Löwdin's projector for LS eigenfunctions

1. Premises and conventions

Atomic units are used: angular momenta are measured in ħ, lengths in the Bohr radius a₀ and energies in the hartree Eh. The symbol J stands for any angular momentum, with Hermitian components that obey [Jx, Jy] = iJz and its cyclic permutations. Later J will be the total orbital angular momentum or the total spin. For the ladder operators J₊ = Jx + iJy and J₋ = Jx − iJy, which are adjoints of each other, the commutation rules give

[Jz, J±] = ±J±,  [J², J±] = 0,  [J², Jz] = 0.  (1)

Multiplying out J₋J₊ = Jx² + Jy² + i[Jx, Jy] gives

J₋J₊ = J² − Jz(Jz + 1).  (2)

The operators act in a space V of finite dimension, which they map into itself. By the theory of angular momentum, V is an orthogonal sum of multiplets. A multiplet consists of the states |γ j M⟩ with M = −j, …, j, on which J² has the eigenvalue j(j+1) and Jz the eigenvalue M. The label γ distinguishes multiplets of equal j. With the Condon–Shortley phases,

J± |γ j M⟩ = √[j(j+1) − M(M ± 1)] |γ j M±1⟩.  (3)

We take the values of j in V to be all integers or all half-odd integers, as they are for the orbital angular momentum and for the spin of a fixed number of electrons. The largest of them is called j_max.

For the atom we adopt three premises.

(a) The Hamiltonian is nonrelativistic and free of spin operators:

H_full = Σ_i h(i) + Σ_(i<i′) 1/r_ii′,  h = −½∇² + U(r),  (4)

where U is a central potential and r_ii′ is the distance between electrons i and i′.

(b) V is spanned by the Slater determinants of one configuration. They are built from orthonormal spin-orbitals R(r) Y_lm(θ, φ) χ, with one real radial function R for each subshell and with χ = α or β for the spin projection +½ or −½. The spherical harmonics carry the Condon–Shortley phases.

(c) The term energies are the eigenvalues of H = Q H_full Q in V, where Q is the orthogonal projector on V. Between states of V the operators H and H_full have the same matrix elements.

In L², Lz, L± and S², Sz, S± the letters denote the operators of total orbital angular momentum and total spin. Standing alone, L and S are their quantum numbers, and M_L and M_S are the eigenvalues of Lz and Sz.

A one-electron angular momentum operator changes m or χ within a subshell, so the orbital and spin components map V into itself. Being Hermitian, they therefore commute with Q. They also commute with H_full, which is invariant under a common rotation of all electron positions and does not act on spin. Hence they commute with H. Since the orbital components commute with the spin components, V is an orthogonal sum of terms, each with (2L+1)(2S+1) states. The problem is to extract from one determinant a state of given L and S and to find its energy.

2. The product form of the projector

Let j run in unit steps from its least possible value, 0 or ½, to j_max, and let k be one of these values. Define

O_k = ∏_(j≠k) [J² − j(j+1)] / [k(k+1) − j(j+1)].  (5)

No denominator vanishes, because j(j+1) increases strictly for j ≥ 0. All factors are polynomials in J², so their order is immaterial.

Apply O_k to a basis state |γ j′ M⟩. If j′ ≠ k, the factor with j = j′ has a vanishing numerator and annihilates the state. If j′ = k, every numerator equals its denominator and the state is unchanged. Thus

O_k |γ j′ M⟩ = δ(j′, k) |γ j′ M⟩,  (6)

where δ is the Kronecker symbol. In an orthonormal basis O_k is diagonal with entries 0 and 1, and it follows that

O_k† = O_k,  O_k O_k = O_k,  Σ_k O_k = 1.  (7)

O_k is therefore the orthogonal projector on the states of angular momentum k. As a polynomial in J², it commutes with every operator that commutes with J², and in particular with Jz.

3. Restriction to states with M = k

Let V_k be the subspace of V in which Jz has the eigenvalue k. Since O_k commutes with Jz, it maps V_k into itself. A state of V_k has no component with j < k, because M cannot exceed j. The factors of (5) with j > k remove all its components with j > k, and on the remaining component, which has j = k, each factor with j < k equals 1. On V_k the factors with j < k may therefore be dropped.

Label the other factors by j = k + p, with p = 1, …, n_max and n_max = j_max − k, and introduce

X = J² − k(k+1),
d_p = (k+p)(k+p+1) − k(k+1) = p(2k+p+1).  (8)

By (2), X equals J₋J₊ on V_k. The factor with j = k + p has the numerator X − d_p and the denominator −d_p, so it equals 1 − X/d_p. With the partial products

P_0 = 1,  P_n = ∏_(p=1…n) (1 − X/d_p),  (9)

the projector on V_k is P_n taken at n = n_max.

4. The ladder series

We now rewrite (9) so that all raising operators act before all lowering operators. The building blocks are

A_v = (J₋)^v (J₊)^v,  v = 0, 1, 2, …,  (10)

with A_0 = 1. Each raises M by v and lowers it again by v, so it maps V_k into itself.

The first step is to express A_v through X. Let Φ be a state of V_k and separate the innermost pair of ladder operators in A_(v+1):

A_(v+1) Φ = (J₋)^v (J₋J₊) (J₊)^v Φ.

By (1), the state (J₊)^v Φ either vanishes or has M = k + v. In both cases (2) allows J₋J₊ to be replaced, in its action on this state, by

J² − (k+v)(k+v+1) = X − d_v,

where d_0 = 0. This operator commutes with J₋ and can be moved to the far left. Hence, on V_k,

A_(v+1) = (X − d_v) A_v.

Starting from A_0 = 1, induction gives for v ≥ 1

A_v = X (X − d_1)(X − d_2) ⋯ (X − d_(v−1)),  (11)

which for v = 1 means A_1 = X.

The second step is to form the difference of two successive partial products. From (9), P_v = (1 − X/d_v) P_(v−1), so that

P_v − P_(v−1) = −(X/d_v) P_(v−1).

Writing each factor of P_(v−1) as −(X − d_p)/d_p, we have

P_(v−1) = (−1)^(v−1) (X − d_1) ⋯ (X − d_(v−1)) / (d_1 ⋯ d_(v−1)).

After multiplication by −X/d_v the numerator is the operator (11), and therefore

P_v − P_(v−1) = (−1)^v A_v / (d_1 d_2 ⋯ d_v).  (12)

The third step is to evaluate the denominator. In d_p = p(2k+p+1) the first factors multiply to v!, and the second factors are the consecutive integers from 2k+2 to 2k+v+1. Thus

d_1 d_2 ⋯ d_v = v! (2k+v+1)! / (2k+1)!.  (13)

The factorials have integer arguments for half-odd k too, since 2k is an integer.

The last step is to add the differences (12) from v = 1 to v = n_max. The intermediate partial products cancel in pairs, and the left side becomes O_k − 1. The term 1 is the value of the right side of (12) at v = 0, with (13) for the denominator. We obtain Löwdin's formula: for every state Φ with M = k,

O_k Φ = (2k+1)! Σ_(v≥0) (−1)^v (J₋)^v (J₊)^v Φ / [v! (2k+v+1)!].  (14)

No upper limit needs to be written. For v > n_max the state (J₊)^v Φ would have M > j_max and so vanishes. The series can therefore be used without knowing j_max: one raises Φ repeatedly until the result is zero. We abbreviate its coefficients as

a_v(k) = (−1)^v (2k+1)! / [v! (2k+v+1)!],  (15)

the first three being

a_0 = 1,  a_1 = −1/(2k+2),  a_2 = 1/[2(2k+2)(2k+3)].

The cancellation of an unwanted component can be followed term by term. On a state with M = k and j = k + n, the operator X has the eigenvalue d_n. Since d_n − d_p = (n − p)(2k+n+p+1), equation (11) gives A_v the eigenvalue

n! (2k+n+v)! / [(n − v)! (2k+n)!]

for v ≤ n, and zero for v > n. The series (14) then multiplies the state by

[(2k+1)!/(2k+n)!] Σ_(v=0…n) (−1)^v {n!/[v!(n − v)!]} f(v),

where f(v) = (2k+n+v)!/(2k+v+1)!. For n = 0 this number is 1. For n ≥ 1 the function f is a polynomial in v of degree n − 1, and the alternating binomial sum is, apart from its sign, the n-th finite difference of f. Each difference lowers the degree by one, so the sum vanishes, in agreement with (6).

The factor by which the series (14), cut off after v = 1, 2 or 3, multiplies a component of angular momentum j is plotted for M = k = 1; by (12) it is the partial product P_1, P_2 or P_3, drawn as a continuous function although only integer j occur. All three curves equal 1 at j = 1, and each added term keeps the earlier zeros and supplies one more, at j = 2, 3 and 4 in turn. A component that has not yet been removed can be enlarged, as P_1 and P_2 show at j = 4, so the series must be carried on until the raising gives zero.

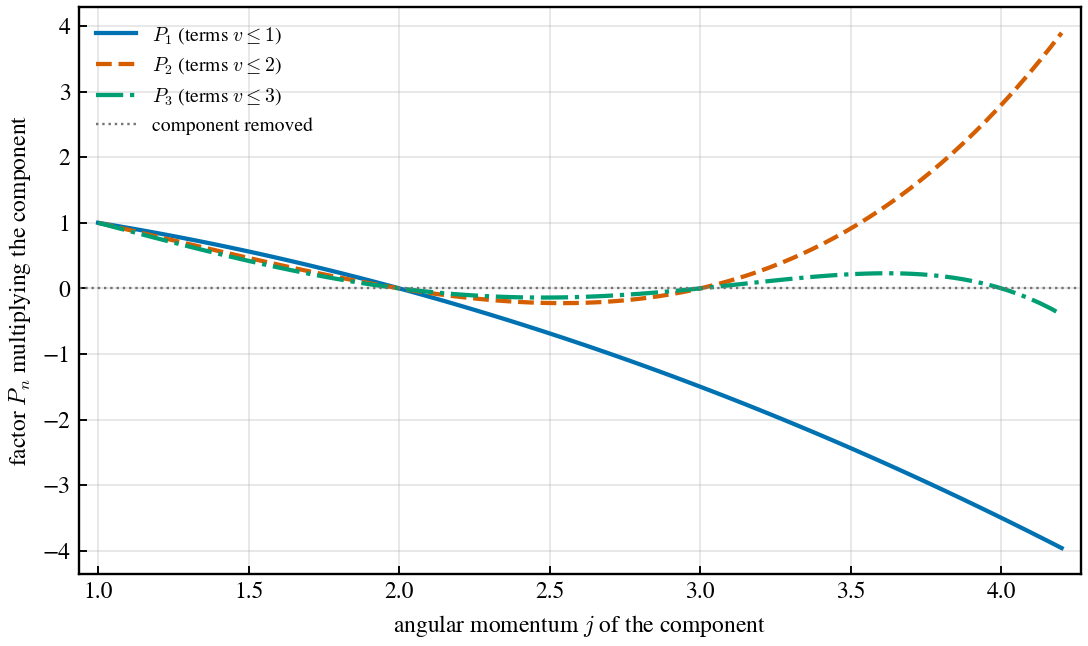

The condition M = k cannot be omitted from (14). On a state with j = k > 0 and M = k − 1, equation (2) gives J₋J₊ the eigenvalue 2k, and (J₊)² gives zero. The series would multiply this state by 1 − 2k/(2k+2) = 1/(k+1), whereas the projector (5) leaves it unchanged.

5. Projection of a determinant

Write |u₁, u₂, …| for the normalized Slater determinant of the spin-orbitals u₁, u₂, … in that order. It changes sign when two of them are exchanged and vanishes when two are equal. Determinants made of different sets of spin-orbitals are orthogonal.

The operators Lz, L±, Sz and S± are symmetric sums of one-electron operators and commute with the antisymmetrizer. Each of them therefore turns a determinant into a sum of determinants, in which one spin-orbital at a time is acted on and keeps its position. Two rules follow. First, a determinant is an eigenstate of Lz and Sz, with M_L the sum of the m values and M_S the sum of the spin projections. Second, by (3), L± replaces m by m ± 1 with the factor √[l(l+1) − m(m ± 1)], while S₊ replaces β by α and S₋ replaces α by β, each with the factor 1. An α spin-orbital contributes nothing to S₊, and a β spin-orbital nothing to S₋.

Let O_L be the projector (5) built from L² with k = L, and O_S the one built from S² with k = S. They commute, so their product

O = O_L O_S  (16)

is again Hermitian and equal to its own square. It projects on the states that have both quantum numbers L and S. It commutes with H, because L² and S² do.

Choose a determinant D with M_L = L and M_S = S. The orbital ladder operators leave M_S unchanged and the spin ladder operators leave M_L unchanged, so (14) holds for each projector whichever acts first. Hence

O D = Σ_v Σ_w a_v(L) a_w(S) (L₋)^v (S₋)^w (S₊)^w (L₊)^v D.  (17)

By the two rules, this is a finite linear combination of determinants with the same M_L and M_S as D. Its squared norm is

W = ⟨OD|OD⟩ = ⟨D|O|D⟩.  (18)

W is the weight of the quantum numbers L, S in D. It lies between 0 and 1, since OD and (1 − O)D are orthogonal parts of a normalized state. Moving the lowering operators in (17) to the left side of the scalar product, where they become raising operators, gives

W = Σ_v Σ_w a_v(L) a_w(S) ‖(S₊)^w (L₊)^v D‖².  (19)

If W = 0, the determinant has no component of the kind sought. If W > 0, the state

Ψ = O D / √W  (20)

is a normalized eigenfunction of L², S², Lz and Sz with M_L = L and M_S = S. The other states of the term follow by applying L₋ and S₋ and dividing by the factors in (3).

6. The energy

The expectation value of H in the state (20) is ⟨D|O H O|D⟩/W, where O† = O has been used. Since O commutes with H and equals its own square, O H O = H O O = H O. Therefore

E = ⟨D|H O|D⟩ / ⟨D|O|D⟩.  (21)

The projector is needed on one side alone. If (17) is collected as O D = Σ_b x_b D_b, with orthonormal determinants D_b and D_1 = D, then W = x_1 and

E = Σ_b x_b ⟨D_1|H|D_b⟩ / x_1.  (22)

One row of the Hamiltonian matrix thus suffices.

Whether E is an eigenvalue depends on the number T(L, S) of terms with the given L and S. Let N(M_L, M_S) be the number of determinants with given non-negative M_L and M_S. Every term with L ≥ M_L and S ≥ M_S contributes one state to this number, and no other term contributes. Taking the difference in each of the two arguments isolates the terms with the given L and S:

T(L, S) = N(L, S) − N(L+1, S) − N(L, S+1) + N(L+1, S+1).  (23)

The states with quantum numbers L, S, M_L = L and M_S = S form a subspace of dimension T, which H maps into itself. If T = 1, then HΨ must be a multiple of Ψ, and (21) is the term energy. It belongs to all (2L+1)(2S+1) states of the term, because H commutes with L₋ and S₋.

If T > 1, expanding Ψ in the eigenstates of H within this subspace shows that (21) is a weighted mean of their energies. The projections of all determinants with M_L = L and M_S = S span the subspace, so T linearly independent ones, O D_a, can be chosen. Insert a linear combination of them in the eigenvalue equation and take the scalar product with each O D_a. The same reduction O H O = H O then gives the term energies as the roots of

det[ ⟨D_a|H O|D_b⟩ − E ⟨D_a|O|D_b⟩ ] = 0.  (24)

7. The ²P eigenfunction of 2p³

We model the nitrogen configuration 1s² 2s² 2p³ by three 2p electrons with the Hamiltonian (4), the potential U standing for the nucleus and the closed shells. A spin-orbital is denoted by its m value and its spin, as in 1α or 0β. Three of the six spin-orbitals can be chosen in 20 ways.

For M_S = 3/2 all three spins are α, the three m values must differ, and M_L = 0. For M_S = ½ there are two α electrons, whose different m values add up to 1, 0 or −1, and one β electron with m = 1, 0 or −1. The nonzero counts for non-negative M_L and M_S are therefore

N(0, 3/2) = 1,  N(2, ½) = 1,  N(1, ½) = 2,  N(0, ½) = 3.

Equation (23) gives one ⁴S term, one ²D term and one ²P term, and T(0, ½) = 3 − 2 − 1 = 0 excludes ²S. The superscript is 2S+1, and the letters S, P, D in these term symbols mean L = 0, 1, 2. The three terms contain 4 + 10 + 6 = 20 states. Each occurs once, so (21) gives its energy.

We need the determinants

D₁ = |1α, 0α, 0β|  with M_L = 1, M_S = ½,
D₂ = |1α, 1β, −1α|  with M_L = 1, M_S = ½,
D₃ = |1α, 1β, 0α|  with M_L = 2, M_S = ½,
D₄ = |1α, 0α, −1α|  with M_L = 0, M_S = 3/2.

For ²P we have L = 1 and S = ½, and we start from D = D₁. The spin raising operator gives

S₊D₁ = |1α, 0α, 0α| = 0,

so the spin series ends with its first term, and O_S D₁ = D₁.

For l = 1, each of the orbital steps between m = −1 and 0 and between m = 0 and 1 carries the factor √2. Raising the second and then the third spin-orbital of D₁ gives

L₊D₁ = √2 |1α, 1α, 0β| + √2 |1α, 0α, 1β| = −√2 D₃.  (25)

The first determinant vanishes, and the second needs one exchange to become D₃. A further raising gives L₊D₃ = √2 |1α, 1β, 1α| = 0, so the orbital series ends with v = 1. Lowering each spin-orbital of D₃ in turn gives

L₋D₃ = √2 |0α, 1β, 0α| + √2 |1α, 0β, 0α| + √2 |1α, 1β, −1α|
   = √2 (D₂ − D₁).  (26)

Together, (25) and (26) yield L₋L₊D₁ = 2(D₁ − D₂). With a_1(1) = −1/4, equation (17) becomes

O D₁ = D₁ − ¼ · 2(D₁ − D₂) = ½ (D₁ + D₂).  (27)

The coefficient of D₁ is the weight, W = ½. Equation (19) gives the same value, since ‖L₊D₁‖² = 2 and 1 − 2/4 = ½. The normalized eigenfunction is

Ψ(²P) = (D₁ + D₂)/√2.  (28)

Its quantum numbers can be verified directly. We have L₊D₂ = √2 D₃, which cancels (25), and S₊D₂ = 0. Both raising operators thus annihilate Ψ, and (2) gives L² the eigenvalue 2 and S² the eigenvalue 3/4.

By (22), the term energy is

E(²P) = ⟨D₁|H|D₁⟩ + ⟨D₁|H|D₂⟩.  (29)

8. The matrix elements

The operator h is rotationally invariant and free of spin, and the six spin-orbitals share one radial function. Within the subshell h is therefore a number ε times the unit matrix. It adds 3ε to every diagonal element of H and nothing to the other elements.

Let ⟨a,b|c,d⟩ be the matrix element of 1/r₁₂ with electron 1 in the orbitals a and c and electron 2 in b and d. For orthonormal spin-orbitals the Slater–Condon rules apply. The repulsion in a single determinant is the sum of ⟨a,b|a,b⟩ − ⟨a,b|b,a⟩ over its pairs of spin-orbitals. Between two determinants that agree position by position, except that a, b in the first are replaced by c, d in the second, the element is ⟨a,b|c,d⟩ − ⟨a,b|d,c⟩. An integral vanishes unless each electron has the same spin on both sides.

The angular integrations follow from the multipole expansion

1/r₁₂ = Σ_λ [r_<^λ / r_>^(λ+1)] Σ_q C_λq(1) C_λq(2)*,

where C_λq = √[4π/(2λ+1)] Y_λq, the star denotes complex conjugation, and r_< and r_> are the smaller and the larger radius. Between p orbitals, parity and the triangle rule leave λ = 0 and λ = 2. The radial parts are the Slater integrals

F^λ = ∫∫ R(r₁)² R(r₂)² [r_<^λ / r_>^(λ+1)] r₁² r₂² dr₁ dr₂,  (30)

written F⁰ and F², with the superscript as a label. Both are positive, as the integrand shows. Define the real coefficients

c(m, m′) = ∫ Y_1m* C_2q Y_1m′ dΩ,  q = m − m′.

The integrations over the azimuths require m₁ + m₂ = m₃ + m₄, and under this condition the spatial integral is

⟨m₁,m₂|m₃,m₄⟩ = δ(m₁, m₃) F⁰ + c(m₁, m₃) c(m₄, m₂) F².  (31)

The functions that enter c are

Y_10 = √(3/4π) cos θ,  Y_1,±1 = ∓√(3/8π) sin θ e^(±iφ),
C_20 = (3 cos²θ − 1)/2,  C_2,±1 = ∓√(3/2) sin θ cos θ e^(±iφ),
C_2,±2 = √(3/8) sin²θ e^(±2iφ),

where 3/4π and 3/8π stand for 3/(4π) and 3/(8π). Each integrand is a polynomial in cos θ, and integration gives

c(±1, ±1) = −1/5,  c(0, 0) = 2/5,
c(±1, 0) = √3/5,  c(0, ±1) = −√3/5,  c(±1, ∓1) = −√6/5.

From (31) the integrals we need are

⟨1,1|1,1⟩ = ⟨1,−1|1,−1⟩ = F⁰ + F²/25,
⟨±1,0|±1,0⟩ = F⁰ − 2F²/25,
⟨0,0|0,0⟩ = F⁰ + 4F²/25,
⟨±1,0|0,±1⟩ = 3F²/25,
⟨1,−1|−1,1⟩ = 6F²/25,
⟨0,0|−1,1⟩ = c(0, −1) c(1, 0) F² = −3F²/25.

In D₁ the pair 1α, 0α has parallel spins and contributes a direct and an exchange integral. The pairs 1α, 0β and 0α, 0β contribute one direct integral each. Hence

⟨D₁|H|D₁⟩ = 3ε + 2⟨1,0|1,0⟩ + ⟨0,0|0,0⟩ − ⟨1,0|0,1⟩
   = 3ε + 3F⁰ − 3F²/25.  (32)

In passing from D₁ to D₂, the spin-orbitals 0α, 0β are replaced by 1β, −1α in that order. The first of the two Slater–Condon integrals vanishes by spin, and the second enters with its minus sign:

⟨D₁|H|D₂⟩ = −⟨0,0|−1,1⟩ = 3F²/25.  (33)

In the sum (29) the terms in F² cancel, leaving

E(²P) = 3ε + 3F⁰.  (34)

The determinants D₃ and D₄ are annihilated by both L₊ and S₊, because every possible raising repeats a spin-orbital. For them the series (17), with their own values of L and S, reduces to its first term. They are thus eigenfunctions of ²D and ⁴S, and (21) reduces to their diagonal elements:

E(²D) = 3ε + ⟨1,1|1,1⟩ + 2⟨1,0|1,0⟩ − ⟨1,0|0,1⟩
   = 3ε + 3F⁰ − 6F²/25,  (35)

E(⁴S) = 3ε + 2⟨1,0|1,0⟩ + ⟨1,−1|1,−1⟩ − 2⟨1,0|0,1⟩ − ⟨1,−1|−1,1⟩
   = 3ε + 3F⁰ − 15F²/25.  (36)

These results give a check on the sign in (33). The part of D₁ removed by the projector is (1 − O)D₁ = ½(D₁ − D₂). By (26) it is a multiple of L₋D₃, so it belongs to ²D, and its weight is ½. Since H commutes with O, it does not connect the two parts of D₁. The diagonal element (32) must then equal ½E(²P) + ½E(²D), which (34) and (35) confirm.

Because F² is positive, the order of the terms is E(⁴S) < E(²D) < E(²P). Under premises (a) to (c), their intervals are in the ratio

[E(²P) − E(²D)] / [E(²D) − E(⁴S)] = 6/9 = 2/3  (37)

for any radial function.

9. Numerical illustration

For the model of nitrogen 2p³ we assume the normalized, nodeless radial density

r² R(r)² = (2ζ)⁵ r⁴ e^(−2ζr) / 4!,

with the assumed exponent ζ = 2 in units of 1/a₀. The numbers below are those of this model.

In (30) the regions r₁ > r₂ and r₂ > r₁ contribute equally. With x = 2ζr_> and y = 2ζr_<,

F^λ = [4ζ/(4!)²] ∫_0^∞ dx x^(3−λ) e^(−x) ∫_0^x dy y^(4+λ) e^(−y).

Put y = tx, with t between 0 and 1. The integral over x is then that of x⁸ e^(−(1+t)x), which equals 8!/(1+t)⁹. The further substitution u = t/(1+t) gives

F^λ = [4ζ · 8!/(4!)²] ∫_0^(1/2) u^(4+λ) (1 − u)^(3−λ) du.

For λ = 0 and λ = 2 the integrand is a polynomial, and in hartrees

F⁰ = 93ζ/256,  F² = 45ζ/256.  (38)

With the assumed exponent, F⁰ = 19.771 eV and F² = 9.567 eV.

We place the zero of energy at 3ε, which is common to all states of the configuration. The matrix elements (32) and (33) are then

⟨D₁|H|D₁⟩ = 58.164 eV,  ⟨D₁|H|D₂⟩ = 1.148 eV.

By (27), the numerator of (21) is half their sum, ⟨D₁|H O|D₁⟩ = 29.656 eV, and the denominator is ⟨D₁|O|D₁⟩ = ½. Their quotient is

E(²P) = 59.312 eV,

equal to 3F⁰ as (34) requires. Equations (35) and (36) give E(²D) = 57.016 eV and E(⁴S) = 53.572 eV. The energy of the unprojected determinant D₁ lies midway between those of the two doublets, and removing its ²D part raises it by 1.148 eV. The ²P term of the model lies 2.296 eV above ²D and 5.740 eV above ⁴S.